\section*{Three-spin exchange-only qubit: encoded Hamiltonian and gap}

\subsection*{Premises}

I model a silicon MOS triple dot as a chain of three dots. Each holds one electron in a single orbital and valley state, and so contributes one spin $1/2$. Spin operators $\mathbf S_i$ are dimensionless, and $\mathbf S=\mathbf S_1+\mathbf S_2+\mathbf S_3$. I assume isotropic exchange between neighbours, with $J_{12},J_{23}\ge 0$ and not both zero, no coupling between dots 1 and 3, and the same Zeeman energy $E_Z$ on every dot:
\begin{equation}
H=J_{12}\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)+J_{23}\left(\mathbf S_2\cdot\mathbf S_3-\tfrac14\right)+E_Z S^z .
\label{eq:H}
\end{equation}
In this convention $J_{ij}$ is the singlet--triplet splitting of an isolated pair at $E_Z=0$. My results hold under these premises, with the exchanges constant during each pulse.

The Hamiltonian commutes with $\mathbf S^2$ and $S^z$. In a sector $S^z=m$ the Zeeman term is the constant $mE_Z$, which I drop from here on. The operator $P_{ij}$ that swaps two spins is $+1$ on their triplet and $-1$ on their singlet, so $\mathbf S_i\cdot\mathbf S_j=P_{ij}/2-1/4$. This gives
\begin{equation}
H=\frac{J_{12}}{2}(P_{12}-1)+\frac{J_{23}}{2}(P_{23}-1),
\qquad
\mathbf S^2=\frac34+P_{12}+P_{23}+P_{13}.
\label{eq:swap}
\end{equation}

\subsection*{The smallest model: three states}

Exchange conserves $S$ and $m$, so a qubit driven by exchange needs two states that share both quantum numbers. Two spins supply each pair $(S,m)$ once. Three spins decompose as $\frac32\oplus\frac12\oplus\frac12$, so three is the smallest number that serves.

I take the sector $m=+1/2$, with the ordered basis $|{\downarrow\uparrow\uparrow}\rangle$, $|{\uparrow\downarrow\uparrow}\rangle$, $|{\uparrow\uparrow\downarrow}\rangle$. Here $P_{ij}$ interchanges components $i$ and $j$ of a vector, and Eq.~\eqref{eq:swap} becomes
\begin{equation}
H_3=\frac12
\begin{pmatrix}
-J_{12} & J_{12} & 0\\
J_{12} & -J_{12}-J_{23} & J_{23}\\
0 & J_{23} & -J_{23}
\end{pmatrix}.
\label{eq:H3}
\end{equation}
Its characteristic polynomial is
\begin{equation}
\det(E-H_3)=E\left[E^2+(J_{12}+J_{23})E+\tfrac34J_{12}J_{23}\right].
\end{equation}
To assign spins to the roots, I note that the three swaps add up to the matrix with every entry equal to 1. The vector $|Q\rangle=(1,1,1)^T/\sqrt3$ therefore has $\mathbf S^2=15/4$, that is $S=3/2$, and any vector whose components sum to zero has $S=1/2$. The rows of $H_3$ sum to zero, so $|Q\rangle$ carries the root $E=0$. The remaining roots belong to $S=1/2$:
\begin{equation}
E_\pm=-\frac{J_{12}+J_{23}}{2}\pm\frac{\Delta}{2},
\qquad
\Delta=\sqrt{J_{12}^2+J_{23}^2-J_{12}J_{23}} .
\label{eq:gap}
\end{equation}
Since $\Delta^2=(J_{12}+J_{23})^2-3J_{12}J_{23}$, both lie below $|Q\rangle$ when both exchanges are positive.

\subsection*{Encoded Hamiltonian}

I choose the logical states
\begin{equation}
|0\rangle=\frac{1}{\sqrt2}(-1,1,0)^T,
\qquad
|1\rangle=\frac{1}{\sqrt6}(-1,-1,2)^T .
\end{equation}
Spins 1 and 2 form a singlet in $|0\rangle$ and a triplet in $|1\rangle$. The Pauli matrices refer to this ordered pair, with $\sigma_z|0\rangle=|0\rangle$. Interchanging the first two components gives $P_{12}=-\sigma_z$. Interchanging the last two gives
\begin{equation}
P_{23}|0\rangle=\tfrac12|0\rangle+\tfrac{\sqrt3}{2}|1\rangle,
\qquad
P_{23}|1\rangle=\tfrac{\sqrt3}{2}|0\rangle-\tfrac12|1\rangle .
\end{equation}
Each swap thus has the form $\mathbf n_{ij}\cdot\boldsymbol\sigma$, and
\begin{equation}
H_{\rm enc}=-\frac{J_{12}+J_{23}}{2}+\frac12\,\mathbf b\cdot\boldsymbol\sigma,
\qquad
\mathbf b=J_{12}\mathbf n_{12}+J_{23}\mathbf n_{23},
\label{eq:enc}
\end{equation}
with the unit vectors, in $(x,y,z)$ components,
\begin{equation}
\mathbf n_{12}=(0,0,-1),
\qquad
\mathbf n_{23}=\left(\tfrac{\sqrt3}{2},0,\tfrac12\right),
\qquad
\mathbf n_{12}\cdot\mathbf n_{23}=-\tfrac12 .
\end{equation}
The axes are $120^\circ$ apart. The length of $\mathbf b$ is $\Delta$, so the cross term in Eq.~\eqref{eq:gap} is $2J_{12}J_{23}$ times the cosine of this angle.

With $\mathbf n=\mathbf b/\Delta$, the propagator is, up to a global phase,
\begin{equation}
U(t)=\cos\frac{\Delta t}{2\hbar}-i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac{\Delta t}{2\hbar}.
\end{equation}
This is a right-handed rotation of the Bloch vector about $\mathbf n$ at angular frequency $\Delta/\hbar$. Either exchange acting alone rotates it about its own axis $\mathbf n_{ij}$. No amplitude reaches $|Q\rangle$, because $S$ is conserved. Starting from $|0\rangle$, I find the pair 1, 2 in a triplet with probability
\begin{equation}
w(t)=|\langle1|U(t)|0\rangle|^2=A\sin^2\frac{\Delta t}{2\hbar},
\qquad
A=n_x^2=\frac{3J_{23}^2}{4\Delta^2}.
\label{eq:w}
\end{equation}

\subsection*{The triple dot at $J_{12}=2J_{23}$}

I set $J_{23}=J$ and $J_{12}=2J$. Then
\begin{equation}
\Delta=\sqrt3\,J,
\qquad
E_\pm=-\frac{3\mp\sqrt3}{2}\,J,
\qquad
\mathbf n=\left(\tfrac12,0,-\tfrac{\sqrt3}{2}\right),
\qquad
A=\tfrac14 .
\end{equation}
The lower and upper eigenstates have Bloch vectors $-\mathbf n$ and $+\mathbf n$:
\begin{equation}
|-\rangle=\cos\frac{\pi}{12}\,|0\rangle-\sin\frac{\pi}{12}\,|1\rangle,
\qquad
|+\rangle=\sin\frac{\pi}{12}\,|0\rangle+\cos\frac{\pi}{12}\,|1\rangle .
\end{equation}

For numbers I assume $J/h=50$~MHz as a model parameter, so that $J_{12}/h=100$~MHz. Relative to $|Q\rangle$, the model's levels are $E_-/h=-118.3$~MHz and $E_+/h=-31.7$~MHz. The gap is $\Delta/h=86.6$~MHz, or $\Delta=0.358~\mu$eV. The triplet probability oscillates with period $h/\Delta=11.5$~ns and first reaches its maximum of $1/4$ after 5.77~ns.

The axis $\mathbf n$ makes an angle of $30^\circ$ with $\mathbf n_{12}$ and $90^\circ$ with $\mathbf n_{23}$. I draw two consequences from this right angle. First, by Euler's decomposition, three pulses produce any rotation of the qubit: $J_{23}$ alone, then both exchanges in the ratio $2:1$, then $J_{23}$ alone.

Second, a change of $J_{23}$ moves $\mathbf b$ perpendicular to itself and leaves its length unchanged to first order. Completing the square,
\begin{equation}
\Delta^2=\left(J_{23}-\tfrac12J_{12}\right)^2+\tfrac34J_{12}^2 ,
\end{equation}
shows that this setting minimises the gap at fixed $J_{12}$. For a fractional change $\epsilon$ of one exchange with the other held fixed, I get
\begin{equation}
\Delta=J\sqrt{3+\epsilon^2}\quad(J_{23}\text{ changed}),
\qquad
\Delta=J\sqrt{3+6\epsilon+4\epsilon^2}\quad(J_{12}\text{ changed}).
\end{equation}
With $\epsilon=0.1$ the gap rises by 0.167\,\% in the first case and by 10.2\,\% in the second.

\subsection*{Comparison with the general statement}

The general statement is that, for either value $m=\pm1/2$ and any orthonormal logical basis, the two $S=1/2$ levels are split by $\Delta$ and the axes are $120^\circ$ apart. I prove it in the full eight-dimensional space. Three two-state systems have no totally antisymmetric state, so their antisymmetriser vanishes:
\begin{equation}
1-P_{12}-P_{23}-P_{13}+P_{12}P_{23}+P_{23}P_{12}=0 .
\end{equation}
Combining this with Eq.~\eqref{eq:swap} gives
\begin{equation}
P_{12}P_{23}+P_{23}P_{12}=\mathbf S^2-\tfrac74 ,
\label{eq:anti}
\end{equation}
which equals $-1$ for $S=1/2$.

The swaps commute with the total spin, so they act within the two-dimensional $S=1/2$ space at each $m$. Neither can be $\pm1$ on that space, since the left side of Eq.~\eqref{eq:anti} would then have eigenvalues of magnitude 2. Each swap is Hermitian and squares to 1, so it must be $\mathbf n_{ij}\cdot\boldsymbol\sigma$ with a unit vector $\mathbf n_{ij}$. Equation~\eqref{eq:anti} now reads $2\,\mathbf n_{12}\cdot\mathbf n_{23}=-1$. The form of Eq.~\eqref{eq:enc}, the angle and the gap $|\mathbf b|=\Delta$ follow without a choice of basis.

For a numerical comparison I keep $J_{12}/h=100$~MHz and vary $J_{23}$. I diagonalise both the three-state matrix \eqref{eq:H3} and the $8\times8$ matrix of Eq.~\eqref{eq:H} at $E_Z=0$, where each $S=1/2$ level appears twice. The table lists the gap $\Delta/h$ in MHz and the amplitude $A$ of Eq.~\eqref{eq:w}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$J_{23}/J_{12}$ & three states & eight states & Eq.~\eqref{eq:gap} & $A$\\
\hline
$1/4$ & 90.14 & 90.14 & 90.14 & 0.058\\
$1/2$ & 86.60 & 86.60 & 86.60 & 0.250\\
$1$ & 100.00 & 100.00 & 100.00 & 0.750\\
$2$ & 173.21 & 173.21 & 173.21 & 1.000\\
\hline
\end{tabular}
\end{center}

The three gaps agree in every row. The second row is my triple dot, whose gap is the minimum value $\sqrt3\,J_{12}/2$. In the last row $\mathbf b$ points along $x$, so a single pulse of duration $h/(2\Delta)$ takes $|0\rangle$ to $|1\rangle$.

The plot below shows the gap of Eq.~\eqref{eq:gap} against $J_{23}/J_{12}$ at fixed $J_{12}/h=100$~MHz, with the eight-state values of the table as points. At $J_{12}=2J_{23}$ the component $J_{23}-J_{12}/2$ of $\mathbf b$ along $\mathbf n_{23}$ vanishes, and the gap passes through its minimum of $\Delta/h=86.6$~MHz, where it is insensitive to $J_{23}$ to first order. For large $J_{23}$ this component dominates, and the gap approaches it from above.

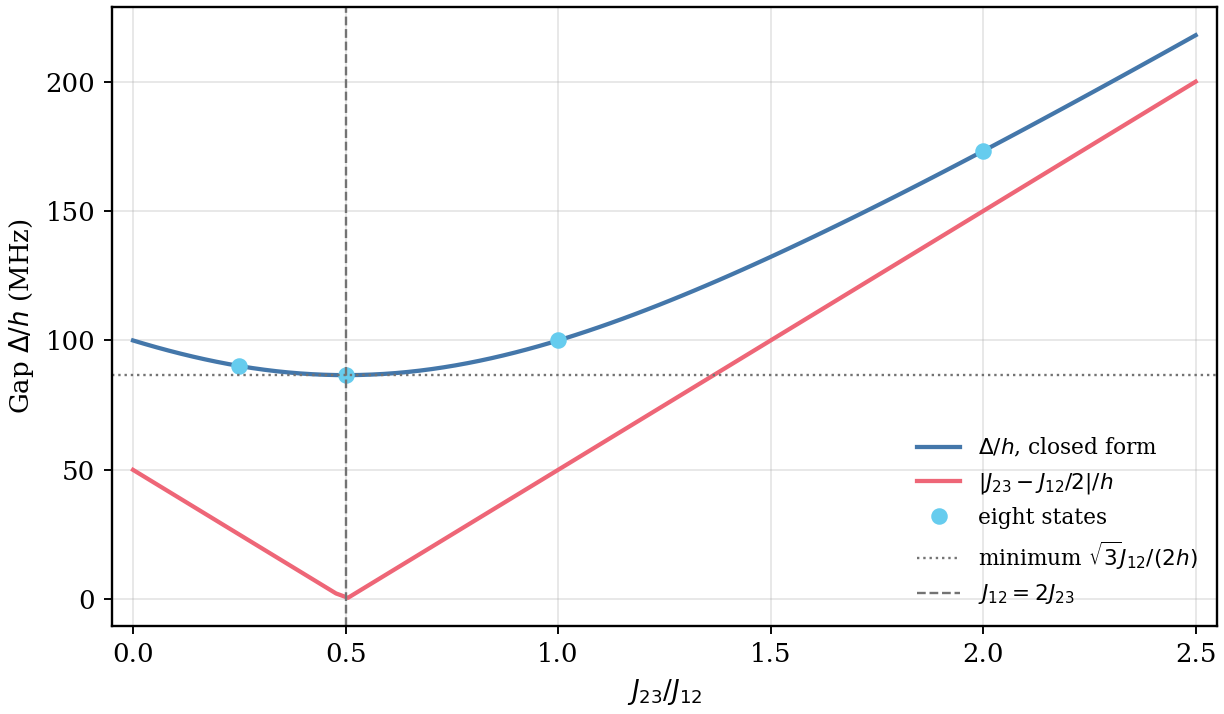

